Dear colleague,

The question is what voltage remains on a programmed floating gate after a bake of 4 × 10⁶ s at 400 K with raised leakage. Let $-V$ be the gate potential relative to the other terminals, all grounded. The surplus electrons then carry a charge of magnitude $CV$, where $C$ is the total capacitance, and $I$ is positive when it reduces $V$:

$$C\,\frac{dV}{dt}=-I(V).$$

The model cell starts at $V_i=$ 2 V. Its assumed parameters, held constant during the bake, are $C=$ 10⁻¹⁵ F, $V_0=$ 0.25 V and $I_0=$ 10⁻²² A.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

1. Take $I=I_0e^{V/V_0}$ at every voltage.
2. Separate and integrate:

$$e^{-V/V_0}=e^{-V_i/V_0}+\frac{I_0t}{CV_0}.$$

3. Take the logarithm:

$$V_{\log}(t)=V_i-V_0\ln\!\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{CV_0}{I_0e^{V_i/V_0}}.$$

4. With $t_0=$ 839 s, the voltage after the bake is −118 mV. **(Wrong answer.)**

## The symptom

The voltage has changed sign. The formula reaches zero at

$$t_z=\frac{CV_0}{I_0}\left(1-e^{-V_i/V_0}\right),$$

here 2.50 × 10⁶ s, and then continues below it. The stored energy obeys

$$\frac{d}{dt}\,\frac{CV^2}{2}=-VI.$$

With $V<0$ and $I>0$ this energy grows, although all terminals are grounded and no source supplies it.

## The faulty line

Line 1 is at fault. It gives $I(0)=I_0$, whereas the current between electrodes in equilibrium at $V=0$ must vanish. Lines 2 and 3 integrate the stated law correctly, but line 4 carries it through the region where $V$ is comparable to $V_0$.

## The mended derivation

Assume a leakage path with the same current magnitude for either polarity. A model law with this symmetry, which also vanishes at zero bias, is

$$I=I_0\left(e^{V/V_0}-e^{-V/V_0}\right)=2I_0\sinh\frac{V}{V_0}.$$

The ratio of the second term to the first is $e^{-2V/V_0}$. At $V=V_0$ it is already 13.5 %.

Set $x=e^{-V/V_0}$ and $\tau=CV_0/I_0$. Then

$$\frac{dx}{dt}=-\frac{x}{V_0}\frac{dV}{dt}=\frac{x}{\tau}\left(\frac1x-x\right)=\frac{1-x^2}{\tau}.$$

Integration from $x_i=e^{-V_i/V_0}$ gives

$$x=\tanh\!\left(\operatorname{artanh}x_i+\frac{t}{\tau}\right),$$

and therefore

$$V(t)=-V_0\ln\tanh\!\left(\operatorname{artanh}e^{-V_i/V_0}+\frac{I_0t}{CV_0}\right).$$

For $V_i>0$ the hyperbolic tangent lies between 0 and 1 at every finite time, so $V$ stays positive. If $x^2\ll1$ throughout the bake, dropping $x^2$ from the rate equation gives $x=x_i+t/\tau$. This is the logarithmic law again, now with its condition: $e^{-2V/V_0}\ll1$ down to the final voltage.

## The size of the error

| Bake time (s) | Logarithm (mV) | Mended law (mV) | Logarithm minus mended law (mV) |
|---|---:|---:|---:|
| 10⁵ | 803 | 803 | −0.136 |
| 4 × 10⁶ | −118 | 20.4 | −138 |

At the shorter time the two laws differ by less than 1 mV. After the full bake the model cell retains 20.4 mV, and the error of the logarithm is larger in magnitude than this remaining voltage.

The logarithm and the mended law are compared here as voltage against bake time, with $V_i=$ 2 V, $C=$ 10⁻¹⁵ F, $V_0=$ 0.25 V and $I_0=$ 10⁻²² A held fixed. The curves run together at first and separate visibly once $V$ has become comparable to $V_0$. The logarithm then crosses zero at $t_z$ and keeps falling, while the mended law levels off towards zero from above.

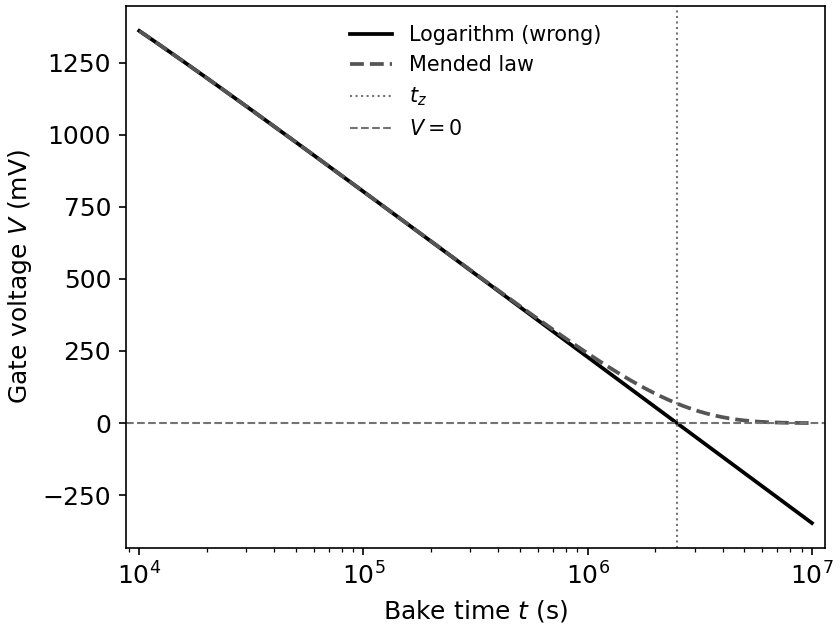

